# Judging a cluster by its adsorption energy

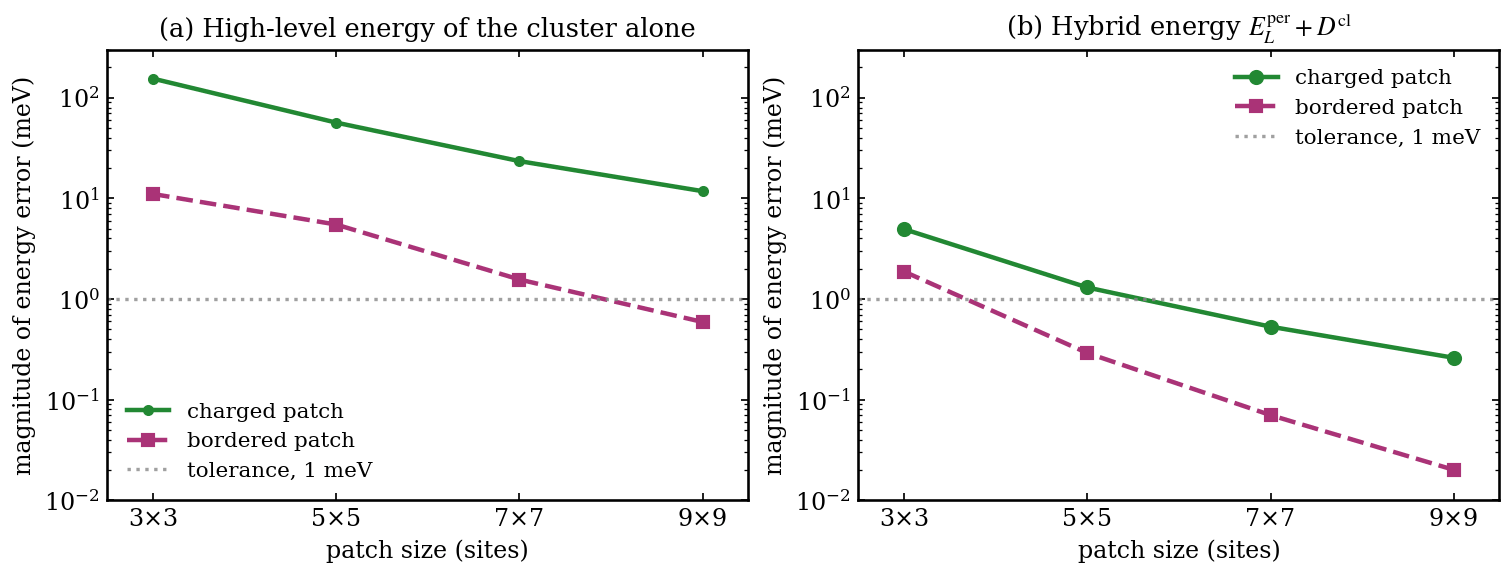

**The claim.** Of two clusters, the one that gives the more accurate adsorption energy will also give the more accurate hybrid energy.

**Start in panel (a).** A polar molecule stands on a patch cut from a model ionic layer. Its adsorption energy is computed with second-order perturbation theory (MP2), and the error is taken against the same method on the periodic layer. The green patches carry a net charge of +1; the magenta ones are neutralized by a border of point charges. Compare the leftmost magenta marker with the rightmost green one. They lie at almost the same height, with magenta slightly lower. By the claim, these two clusters should serve about equally well, with the small bordered patch a little ahead.

**Find the same two clusters in panel (b).** They now lie on opposite sides of the dotted line, and the order has reversed: the magenta error is about seven times the green one. The claim fails for this pair.

**What the second panel removes.** The hybrid takes the Hartree-Fock energy $E_L^{\rm per}$ from the periodic layer. The cluster supplies only the correction $D^{\rm cl}=E_H^{\rm cl}-E_L^{\rm cl}$, where $L$ is Hartree-Fock and $H$ is MP2. The error in panel (a) therefore has two parts:

$$E_H^{\rm cl}-E_H^{\rm per}=\underbrace{(E_L^{\rm cl}-E_L^{\rm per})}_{\text{cancels in the hybrid}}+\underbrace{(D^{\rm cl}-D^{\rm per})}_{\text{panel (b)}}$$

The axes show magnitudes, but the signs differ: the clusters alone bind too strongly, so their errors are negative, while the hybrid errors are positive. Give your two readings from panel (a) a minus sign and subtract the matching readings from panel (b). The cancelling part comes out at about −12 meV for the large charged patch and −13 meV for the small bordered one. These nearly equal Hartree-Fock errors dominate panel (a) and hide the difference that matters to the hybrid.

**Where the claim survives.** Compare the two colours at any single patch size. Magenta is lower in both panels, so here the better adsorption energy does go with the better hybrid. The same holds along each curve, where both errors fall as the patch grows. The ranking is at risk when a larger charged patch is set against a smaller bordered one. In panel (a) magenta wins all six such pairs; in panel (b) green wins four of them.

**The quantity to converge** is therefore $D^{\rm cl}$ itself. In a real application the periodic MP2 energy is usually unknown, and neither panel could be drawn. But $D^{\rm cl}$ can still be compared between sizes and terminations. Agreement is a necessary test, though not a sufficient one, since all the clusters may omit the same physics.